**The statement under comment.** Two coils have coupling coefficient $k$, quality factors $Q_1$ and $Q_2$, and series losses. With the best load on the secondary, the fraction of the primary's input power that reaches the load is

$$\eta_{\max}=\frac{k^2Q_1Q_2}{\left(1+\sqrt{1+k^2Q_1Q_2}\right)^2},$$

whatever the turns ratio, if $k$, $Q_1$ and $Q_2$ are held fixed.

**1. "Series losses": the premises.** The circuit is linear and runs at one angular frequency $\omega$. Coil $i$ is an inductance $L_i$ in series with a resistance $R_i>0$, and $Q_i=\omega L_i/R_i$ is taken at that frequency with the other coil open. The mutual inductance is $M=k\sqrt{L_1L_2}$, real, with $0<k<1$. There is no capacitance between or within the windings, and tuning capacitors are lossless. The load is $Z_L=R_L+jX_L$ with $R_L>0$.

Phasors are peak values with time factor $e^{j\omega t}$. Current $I_1$ enters the dotted primary terminal; $I_2$ leaves the dotted secondary terminal and flows through the load. Kirchhoff's voltage law gives

$$V_1=(R_1+j\omega L_1)I_1-j\omega M I_2,$$
$$0=-j\omega M I_1+(R_2+R_L+jX)I_2,\qquad X=\omega L_2+X_L .$$

**2. "Balun": why two equations suffice.** In the balun considered here, the primary is driven differentially and one secondary terminal is grounded. Since the windings exchange no current, the current entering one primary terminal leaves by the other. Thus $V_1$ is the voltage difference across the primary, and the choice of ground on the secondary enters neither equation.

**3. "Efficiency": which power is divided by which.** Here $\eta=P_L/P_{\text{in}}$, with $P_L=\tfrac12R_L|I_2|^2$ and $P_{\text{in}}=\tfrac12\operatorname{Re}(V_1I_1^*)$. Loss inside the amplifier is not counted. A lossless capacitor at the primary absorbs no average power, so it leaves $\eta$ unchanged.

To evaluate $P_{\text{in}}$, conjugate the second equation and multiply it by $I_2$:

$$-j\omega M I_1^*I_2=(R_2+R_L-jX)|I_2|^2 .$$

Multiply the first equation by $I_1^*$, insert this, and take the real part:

$$P_{\text{in}}=\tfrac12R_1|I_1|^2+\tfrac12(R_2+R_L)|I_2|^2 .$$

The second equation also fixes the current ratio,

$$\frac{|I_1|^2}{|I_2|^2}=\frac{(R_2+R_L)^2+X^2}{\omega^2M^2}.$$

Dividing $P_{\text{in}}$ by $P_L$ therefore yields

$$\frac1\eta=1+\frac{R_2}{R_L}+\frac{R_1\left[(R_2+R_L)^2+X^2\right]}{\omega^2M^2R_L}.$$

**4. Where the product $k^2Q_1Q_2$ comes from.** Insert $M^2=k^2L_1L_2$ and $\omega L_i=Q_iR_i$:

$$\frac{\omega^2M^2}{R_1R_2}=k^2Q_1Q_2\equiv u .$$

With $r=R_L/R_2$ and $x=X/R_2$, the efficiency becomes

$$\frac1\eta=1+\frac1r+\frac{(1+r)^2+x^2}{u\,r}.$$

**5. "Tuned": what the capacitor on the secondary does.** For every $r>0$, the term $x^2/(ur)$ is nonnegative and vanishes at $x=0$. The best reactance is therefore $X_L=-\omega L_2$, whatever $R_L$ is. Expanding the square at $x=0$ leaves

$$\frac1\eta=1+\frac2u+\frac1u\left(r+\frac{1+u}{r}\right).$$

**6. "Optimum load": a global optimum without derivatives.** Put $s=\sqrt{1+u}$. Then

$$r+\frac{s^2}{r}=2s+\frac{(r-s)^2}{r}\ge 2s,$$

with equality exactly at $r=s$. The best load is thus

$$Z_L=sR_2-j\omega L_2,$$

and the smallest $1/\eta$ is

$$\frac{1}{\eta_{\max}}=\frac{u+2+2s}{u}=\frac{(1+s)^2}{u},$$

because $(1+s)^2=1+2s+(1+u)$. This is the stated result. Since $u=(s-1)(s+1)$, it also reads

$$\eta_{\max}=\frac{s-1}{s+1}=1-\frac{2}{s+1},$$

which shows that $\eta_{\max}$ rises with $k$ and with either $Q$.

**7. "Optimum" does not mean greatest load power.** Two other loads arise if load power is maximised under a fixed drive. Both use the identity

$$\frac{R_L}{(a+R_L)^2}=\frac{1}{R_L+2a+a^2/R_L},$$

whose right side is greatest at $R_L=a$, for $a>0$. Keep $X=0$.

- *Fixed primary current.* Here $P_L=\tfrac12\omega^2M^2|I_1|^2R_L/(R_2+R_L)^2$, so the maximum lies at $r=1$.
- *Fixed source voltage $V_s$, with a series capacitor cancelling $\omega L_1$.* Solving the two equations gives
$$I_2=\frac{j\omega MV_s/R_1}{R_L+R_2(1+u)},$$
so the maximum lies at $r=1+u$.

The bracket in comment 5 equals $2+u$ at both values of $r$. Both loads therefore give the same efficiency,

$$\eta=\frac{u}{2(u+2)}<\frac12 .$$

The load for maximum efficiency, $r=\sqrt{1+u}$, is the geometric mean of the two.

**8. "Independent of turns ratio": what the ratio still controls.** Define $n=\sqrt{L_2/L_1}$. This is the turns ratio if each inductance is the same constant times the square of its number of turns. At fixed $k$, $Q_1$ and $Q_2$, the quantity $u$ is fixed, so $n$ cannot change $\eta_{\max}$.

It does change the impedance level. At the optimum, the input impedance $V_1/I_1$ is

$$Z_{\text{in}}=j\omega L_1+R_1+\frac{\omega^2M^2}{R_2(1+s)}
=j\omega L_1+R_1\left(1+\frac{u}{1+s}\right)=j\omega L_1+sR_1 ,$$

where $u/(1+s)=s-1$ was used. Hence

$$\frac{R_L}{\operatorname{Re}Z_{\text{in}}}=\frac{R_2}{R_1}=n^2\frac{Q_1}{Q_2}.$$

**9. Where the lost power goes.** The primary resistance takes the fraction $R_1/(sR_1)=1/s$ of $P_{\text{in}}$. The remaining fraction $(s-1)/s$ crosses to the secondary, where $R_2$ and $R_L=sR_2$ share it as $1:s$. The secondary resistance therefore takes $(s-1)/[s(s+1)]$, and the load receives $(s-1)/(s+1)$, in agreement with comment 6.

**10. A resistor in parallel with the tuning capacitor.** Let the physical load be a resistance $R_A$ with a capacitor $C_2$ across it. Its admittance must equal that of the optimum load:

$$\frac1{R_A}+j\omega C_2=\frac{1}{sR_2-j\omega L_2}=\frac{sR_2+j\omega L_2}{s^2R_2^2+\omega^2L_2^2}.$$

Equating real and imaginary parts, with $R_2=\omega L_2/Q_2$, gives

$$R_A=\omega L_2\left(\frac{s}{Q_2}+\frac{Q_2}{s}\right),\qquad
C_2=\frac{1}{\omega^2L_2\left(1+s^2/Q_2^2\right)} .$$

Given $R_A$, the first relation sets $L_2$; a capacitor alone cannot produce the optimum at an arbitrary $L_2$.

On the primary, $1/Z_{\text{in}}$ has a negative imaginary part. A shunt capacitor $C_1$ cancels it and leaves a resistance $R_{\text{in}}$:

$$R_{\text{in}}=\omega L_1\left(\frac{s}{Q_1}+\frac{Q_1}{s}\right),\qquad
C_1=\frac{1}{\omega^2L_1\left(1+s^2/Q_1^2\right)} .$$

**11. Numbers for a power-amplifier output balun.** Take a model balun for a CMOS power amplifier at 2.4 GHz, with a load $R_A=$ 50 Ω and 400 mW entering the primary. The assumed coil parameters are $k=$ 0.75, $Q_1=$ 10, $Q_2=$ 12 and $n=$ 2. Then

- $u=k^2Q_1Q_2=$ 67.5 and $s=\sqrt{1+u}=$ 8.28;
- $\eta_{\max}=(s-1)/(s+1)=$ 0.784.

The formulas of comment 10, with $L_1=L_2/n^2$, fix the elements:

| Side | Inductance (nH) | Shunt capacitance (pF) | Shunt resistance (Ω) |
|---|---|---|---|
| Primary | 0.387 | 6.74 | 11.9 |
| Secondary | 1.55 | 1.92 | 50 |

By comment 9, the primary winding dissipates 48.3 mW and the secondary winding 37.9 mW, while the load receives 314 mW. Had the secondary been tuned but loaded with $R_L=R_2$ or $R_L=(1+u)R_2$, the efficiency would have been 0.486, by comment 7. For this model balun, changing $n$ at the same $k$, $Q_1$ and $Q_2$ would change the primary elements and $R_{\text{in}}$, but not $\eta_{\max}$.

The load ratio $r=R_L/R_2$ is varied in the plot of the efficiency $\eta$, with the secondary kept tuned ($X=0$) and $u=$ 67.5 held fixed. The curve peaks at $r=s$, where $\eta=$ 0.784. At the two loads for greatest power, $r=1$ under fixed primary current and $r=1+u$ under fixed source voltage, it has fallen to the same value, 0.486.

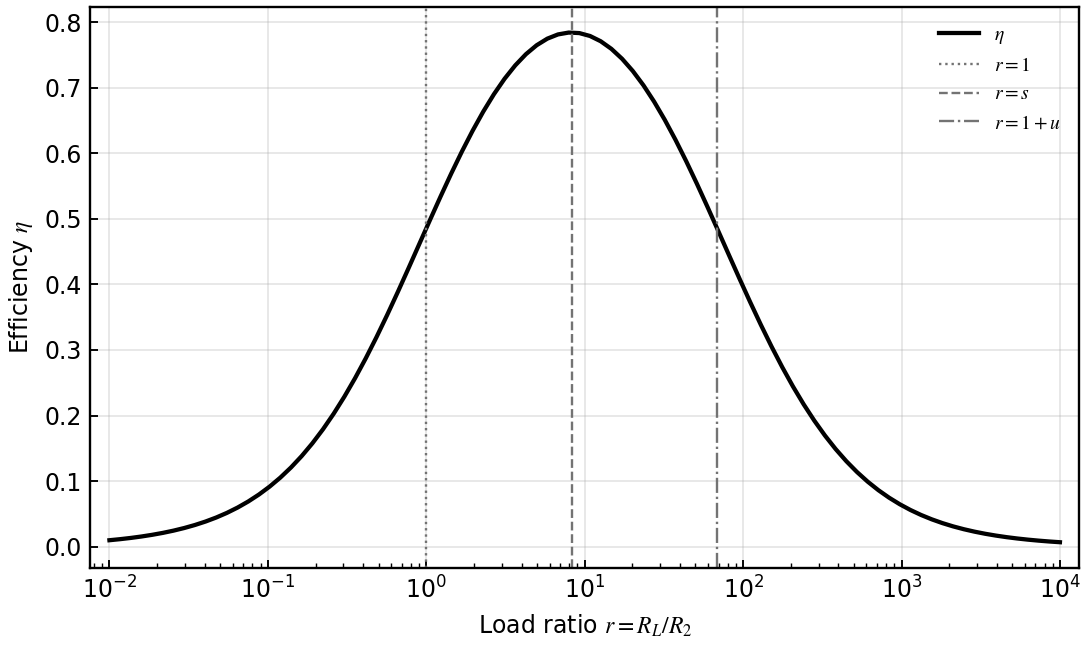

